# Critical etch rate for gas bubble release

## Result

A solid dissolves at normal speed $v$ and gives off gas that dissolves in the liquid. A surface cavity of mouth radius $a$ that is filled with gas up to its mouth releases bubbles in steady etching when $v$ exceeds

$$v_c=\frac{k_m}{g\,n}\left[H\left(P_g+\frac{2\gamma}{a}\right)-c_\infty\right],\qquad P_g=P-p_v .$$

If the bracket is zero or negative, release occurs at every $v>0$.

| Symbol | Meaning |
|---|---|
| $k_m$ | transfer coefficient of dissolved gas, surface to bulk |
| $g$ | moles of gas per mole of solid |
| $n$ | moles of solid per volume of solid |
| $H$ | dissolved concentration per partial pressure of the gas |
| $P$ | absolute pressure in the liquid at the cavity |
| $p_v$ | vapour pressure of the liquid |
| $\gamma$ | surface tension of the liquid |
| $c_\infty$ | bulk concentration of dissolved gas |

**Premises.**

- The bubble holds the reaction gas and vapour, both ideal; Henry's law holds with constant $H$, and $P>p_v$.
- The mouth is circular, with fixed radius, in a flat surface. The liquid pressure is uniform over the meniscus.
- The receding contact angle on the outer surface, measured through the liquid, is smaller than a right angle.
- All product gas enters the liquid. Its surface concentration $c_s$ is uniform up to the mouth and is not changed by the uptake of the trapped pocket.

"Release" means growth of the gas cap past a hemisphere, after which no equilibrium stops it at fixed $c_s$.

## Dimensional analysis

The nine quantities $v_c,k_m,H,P_g,\gamma,a,c_\infty,g,n$ contain four base dimensions: length, time, mass and amount. Five dimensionless groups follow:

$$\frac{v_c}{k_m},\quad g,\quad \frac{2\gamma}{aP_g},\quad \frac{HP_g}{n},\quad \frac{c_\infty}{n}.$$

The result combines them into three:

$$u_c=\frac{g n v_c}{k_m H P_g},\qquad \hat a=\frac{a}{a_P},\quad a_P=\frac{2\gamma}{P_g},\qquad s=\frac{c_\infty}{HP_g},$$

$$\boxed{u_c=1+\frac{1}{\hat a}-s}$$

Here $s$ is the bulk saturation relative to a flat meniscus. The three terms stand for pressure, capillarity and gas already in the bath.

## Regimes of cavity size

Define the capillary rate and the flat-meniscus rate,

$$v_\gamma=\frac{2\gamma k_mH}{g n a},\qquad v_{\rm flat}=\frac{k_m(HP_g-c_\infty)}{g n},$$

so that $v_c=v_\gamma+v_{\rm flat}$.

**Undersaturated bath, $s<1$.** The two terms are equal at

$$a_\times=\frac{a_P}{1-s}=\frac{2\gamma H}{HP_g-c_\infty}.$$

- Small cavity, $a\ll a_\times$: $v_c=v_\gamma(1+a/a_\times)$. The threshold falls as $1/a$.
- Large cavity, $a\gg a_\times$: $v_c=v_{\rm flat}(1+a_\times/a)$. The threshold levels off.

**Saturated bath, $s=1$.** The threshold is $v_\gamma$ at every size.

**Supersaturated bath, $s>1$.** The threshold reaches zero at a finite radius,

$$a_z=\frac{2\gamma}{c_\infty/H-P_g},\qquad v_c=v_\gamma\left(1-\frac{a}{a_z}\right)\quad(a<a_z).$$

With $\epsilon=1-a/a_z$, the approach to zero is

$$v_c=\frac{2\gamma k_mH}{g n a_z}\left(\epsilon+\epsilon^2+\dots\right).$$

**Smallest active cavity.** At a set rate $v>v_{\rm flat}$, with $s<1$, cavities larger than

$$a_{\min}=\frac{2\gamma k_mH}{g n\,(v-v_{\rm flat})}=a_\times\frac{v_{\rm flat}}{v-v_{\rm flat}}$$

release bubbles. Just above $v_{\rm flat}$ this radius diverges. For $v\gg v_{\rm flat}$ it is $(2\gamma k_mH/gnv)(1+v_{\rm flat}/v+\dots)$. It equals $a_\times$ at $v=2v_{\rm flat}$.

## Regimes of the other parameters

Let $p_r=P_g+2\gamma/a$ be the gas partial pressure at release, and let $p_a=2\gamma/a-c_\infty/H$. Each row varies one parameter and holds the others.

| Parameter | Small side | Large side | Crossover or cutoff |
|---|---|---|---|
| $\gamma$ ($s<1$) | $v_{\rm flat}(1+\gamma/\gamma_\times)$ | $v_\gamma(1+\gamma_\times/\gamma)$ | $\gamma_\times=\tfrac a2(P_g-c_\infty/H)$ |
| $P_g$ ($p_a>0$) | $\frac{k_mHp_a}{gn}(1+P_g/p_a)$ | $\frac{k_mHP_g}{gn}(1+p_a/P_g)$ | $P_g=p_a$ |
| $c_\infty$ | $\frac{k_mHp_r}{gn}(1-c_\infty/c_z)$ | zero for $c_\infty\ge c_z$ | $c_z=Hp_r$ |
| $H$ | zero for $H\le H_z$ | $\frac{k_mp_rH}{gn}(1-H_z/H)$ | $H_z=c_\infty/p_r$ |
| $gn$ | $\propto 1/(gn)$ | $\propto 1/(gn)$ | none |

If $p_a<0$, the threshold is zero up to $P_g=-p_a$ and rises linearly beyond. Vapour in the bubble lowers a positive threshold by $k_mHp_v/(gn)$, as long as the result stays positive.

If the bath is in equilibrium with a partial pressure $p_b$ of the gas, then $c_\infty=Hp_b$. In that case $v_c=k_mH(p_r-p_b)/(gn)$ is proportional to $H$, and the cutoff $H_z$ disappears.

## Transfer coefficient and exposure time

In steady state $v_c\propto k_m$. A finite exposure changes the limit of small $k_m$. Take a stagnant film of thickness $\delta$ and gas diffusivity $D$, so that $k_m=D/\delta$. Etching starts at time zero at constant $v$, with concentration $c_\infty$ throughout the film. For $v_c>0$, $c_s$ exceeds $Hp_r$ within a time $t$, a necessary condition for release within $t$, when $v$ is above

$$v_c(t)=\frac{v_c}{f(\tau)},\qquad \tau=\frac{Dt}{\delta^2}=\frac{k_m^2t}{D},$$

$$f(\tau)=1-\frac{8}{\pi^2}\sum_{j=0}^{\infty}\frac{e^{-(2j+1)^2\pi^2\tau/4}}{(2j+1)^2}.$$

With $\Delta=Hp_r-c_\infty$, the limits are:

- Long exposure or large $k_m$: $v_c(t)=\dfrac{k_m\Delta}{gn}\left(1+\dfrac{8}{\pi^2}e^{-\pi^2\tau/4}+\dots\right)$.
- Short exposure or small $k_m$: $v_c(t)=\dfrac{k_\times\Delta}{gn}\left(1+\tau e^{-1/\tau}+\dots\right)$, with $k_\times=\sqrt{\dfrac{\pi D}{4t}}$.

The leading terms meet at $k_m=k_\times$, or $\tau=\pi/4$. There $v_c(t)$ is 1.13 times either leading term. In the short limit the film thickness drops out of the leading term.

For a set rate $v>v_c$, the delay $t_d$ before $c_s$ reaches $Hp_r$, a lower bound on the delay before release, solves $f(Dt_d/\delta^2)=v_c/v$:

$$t_d\simeq\frac{\pi D\Delta^2}{4(gnv)^2}\quad(v\gg v_c),\qquad
t_d\simeq\frac{4\delta^2}{\pi^2D}\ln\frac{8}{\pi^2(1-v_c/v)}\quad(v\to v_c).$$

## Numbers: a model of silicon in KOH

The reaction is taken as

$$\mathrm{Si+2\,OH^-+2\,H_2O\rightarrow SiO_2(OH)_2^{2-}+2\,H_2},$$

which gives $g=2$. The other material parameters are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| $P$ | 100 kPa | given |
| $a$ | 1000 nm | given |
| $c_\infty$ | 0.04 mol/m³ | given |
| $p_v$ | 30 kPa | assumed |
| $\gamma$ | 0.07 N/m | assumed |
| $H$ | 0.002 mol/(m³ kPa) | assumed |
| $n$ | 0.08 mol/cm³ | assumed |
| $D$ | 0.005 mm²/s | assumed |
| $\delta$ | 0.05 mm | assumed |

These values give $k_m=$ 0.100 mm/s, $P_g=$ 70 kPa and $s=$ 0.286. The release pressure is $p_r=$ 210 kPa, and the critical rate is

$v_c=$ **0.237 nm/s**.

The size crossover lies at $a_\times=$ 2800 nm, so the chosen cavity is on the capillary side. Two further given radii show both sides:

| $a$ (nm) | $v_c$ (nm/s) | $v_\gamma$ (nm/s) | $v_{\rm flat}$ (nm/s) |
|---|---|---|---|
| 100 | 1.81 | 1.75 | 0.0625 |
| 1000 | 0.237 | 0.175 | 0.0625 |
| 10000 | 0.0800 | 0.0175 | 0.0625 |

For the cavity of 1000 nm, the remaining scales are:

- $\gamma_\times=$ 0.0250 N/m
- $p_a=$ 120 kPa
- $c_z=$ 0.420 mol/m³
- $H_z=$ 1.90 × 10⁻⁴ mol/(m³ kPa)
- lowering of $v_c$ by vapour: 0.0375 nm/s

The logarithmic slopes $\partial\ln v_c/\partial\ln X$ at this point are:

| $X$ | Slope |
|---|---|
| $k_m$ | 1 |
| $g$, $n$ | −1 |
| $H$ | 1.11 |
| $P$ | 0.526 |
| $p_v$ | −0.158 |
| $\gamma$ | 0.737 |
| $a$ | −0.737 |
| $c_\infty$ | −0.105 |

At a given etch rate of 2 nm/s, the smallest active cavity has $a_{\min}=$ 90.3 nm. For the cavity of 1000 nm, $c_s$ then reaches $Hp_r$ after $t_d=$ 0.00554 s.

The plot below shows $v_c$ and its two parts, $v_\gamma$ and $v_{\rm flat}$, against the mouth radius at $P=$ 100 kPa and $c_\infty=$ 0.04 mol/m³, with the assumed material parameters held fixed. The threshold follows $v_\gamma$ for small cavities and levels off towards $v_{\rm flat}$ for large ones, and the two parts cross at $a_\times$. The threshold curve meets the set rate of 2 nm/s at $a_{\min}$, and cavities to the right of that point release bubbles.

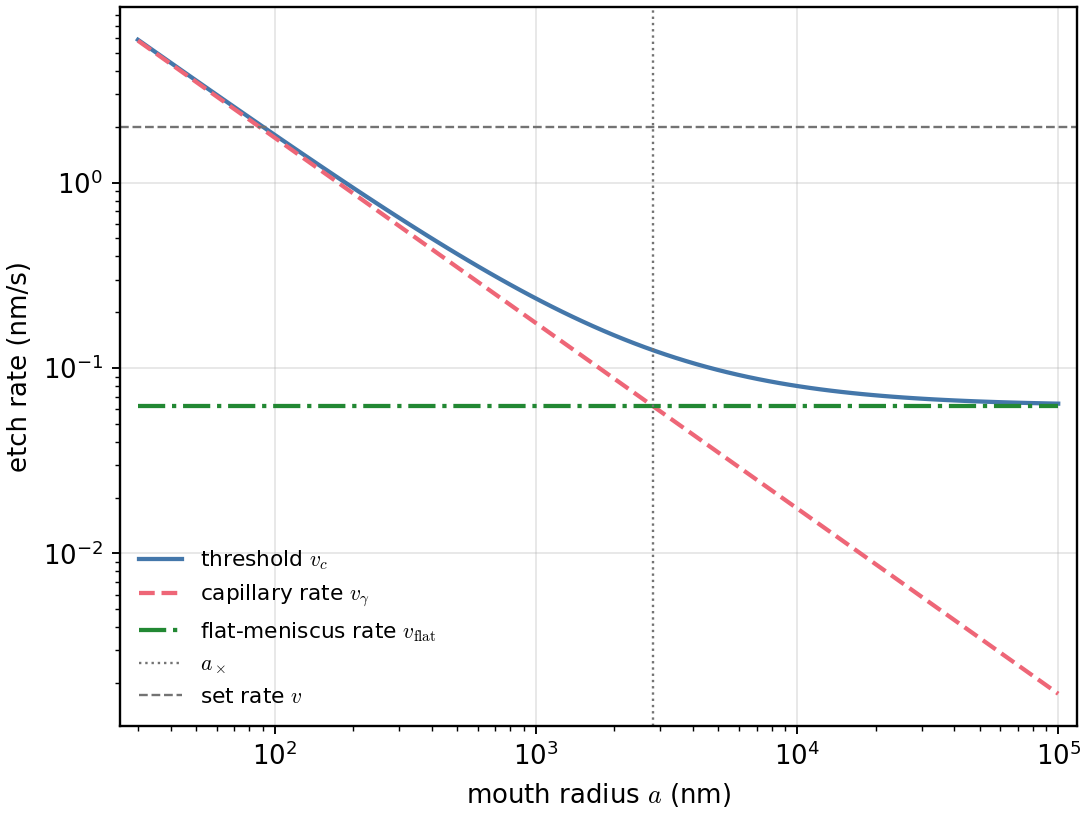

For a given exposure of 0.1 s, $k_\times=$ 0.198 mm/s exceeds $k_m$. Release within that time requires a rate above 0.471 nm/s; the short-exposure leading term gives 0.471 nm/s.

If $c_\infty$ is raised to a given 0.2 mol/m³, the bath is supersaturated. Cavities with $a\ge a_z=$ 4670 nm then release at every positive etch rate.

## Proofs

### Threshold

**Gas balance.** Unit area of surface loses $nv$ moles of solid per unit time and emits $J=gnv$ moles of gas. Steady transfer gives $J=k_m(c_s-c_\infty)$, hence

$$c_s=c_\infty+\frac{gnv}{k_m}.$$

**Meniscus.** A spherical cap of height $y$ over a mouth of radius $a$ has radius of curvature $r=(a^2+y^2)/(2y)$. Mechanical equilibrium with vapour at $p_v$ requires the gas partial pressure

$$p(y)=P_g+\frac{4\gamma y}{a^2+y^2},\qquad
\frac{dp}{dy}=\frac{4\gamma(a^2-y^2)}{(a^2+y^2)^2}.$$

The maximum lies at the hemisphere $y=a$, with $p(a)=P_g+2\gamma/a=p_r$. The angle between meniscus and outer surface, measured through the liquid, is a right angle there. By the contact-angle premise, the contact line is still pinned at the mouth.

**Growth.** Gas enters the cap while $c_s>Hp(y)$. If $HP_g<c_s<Hp_r$, growth stops at a height $y<a$. This equilibrium is stable because $p$ rises with $y$: a larger cap loses gas and a smaller one gains it. If $c_s>Hp_r$, the cap passes the hemisphere. From there $r$ grows with volume, first with a pinned line and then with a spreading line at constant contact angle. The required pressure falls, and growth continues. Setting $c_s=Hp_r$ in the gas balance gives $v_c$.

### Scaling and regimes

The length, time, mass and amount exponents of $v_c,P_g,a,n$ form a matrix of determinant $-1$. These four quantities are therefore dimensionally independent, and nine quantities leave five groups. Division of $v_c$ by $k_mHP_g/(gn)$ gives the boxed form.

The regime formulas follow by factoring out one term of $v_c$. For example,

$$v_c=\frac{2\gamma k_mH}{gna}\left[1+\frac{a}{2\gamma}\left(P_g-\frac{c_\infty}{H}\right)\right].$$

The second term in the bracket is $a/a_\times$ for $s<1$ and $-a/a_z$ for $s>1$. In the latter case $a=a_z(1-\epsilon)$ gives $v_c\propto\epsilon/(1-\epsilon)=\epsilon+\epsilon^2+\dots$. Solving $v_c=v$ for $a$ gives $a_{\min}$. The slope with respect to $a$ is

$$\frac{\partial\ln v_c}{\partial\ln a}=-\frac{2\gamma/a}{p_r-c_\infty/H},$$

and the other slopes follow by the same differentiation.

### Finite exposure

Let $x$ be the distance from the surface, $\xi=x/\delta$ and $\theta=(c-c_\infty)D/(J\delta)$. Diffusion in the film obeys

$$\theta_\tau=\theta_{\xi\xi},\quad -\theta_\xi(0,\tau)=1,\quad \theta(1,\tau)=0,\quad \theta(\xi,0)=0.$$

The steady profile is $1-\xi$. The remainder is expanded in $\cos[(2j+1)\pi\xi/2]$, which satisfies the homogeneous boundary conditions. The coefficients of $1-\xi$ are

$$2\int_0^1(1-\xi)\cos\frac{(2j+1)\pi\xi}{2}\,d\xi=\frac{8}{(2j+1)^2\pi^2}.$$

Each mode decays at the rate $(2j+1)^2\pi^2/4$, which gives $\theta(0,\tau)=f(\tau)$. Thus $c_s(t)-c_\infty=(gnv/k_m)f(\tau)$. Every exponential in $f$ decreases, so $c_s$ rises with time, and release within $t$ requires $c_s(t)>Hp_r$. This is $v>v_c/f(\tau)$. The first mode gives the long-exposure correction and $t_d$ near $v_c$.

For short times, the Laplace transform of $f$ is

$$\hat f(p)=\frac{\tanh\sqrt p}{p^{3/2}}=\frac{1-2e^{-2\sqrt p}+\dots}{p^{3/2}}.$$

Term-by-term inversion yields

$$f(\tau)=2\sqrt{\frac{\tau}{\pi}}-4\sqrt\tau\left[\frac{e^{-1/\tau}}{\sqrt\pi}-\frac{\operatorname{erfc}(1/\sqrt\tau)}{\sqrt\tau}\right]+\dots$$

For large $z$ the bracket, with $z=1/\sqrt\tau$, tends to $e^{-z^2}/(2\sqrt\pi z^2)$. Therefore

$$f(\tau)=2\sqrt{\frac{\tau}{\pi}}\left(1-\tau e^{-1/\tau}+\dots\right).$$

Inserting this in $v_c/f$ gives the short-exposure form of $v_c(t)$. Setting its leading term equal to $v$ gives $t_d$ for $v\gg v_c$.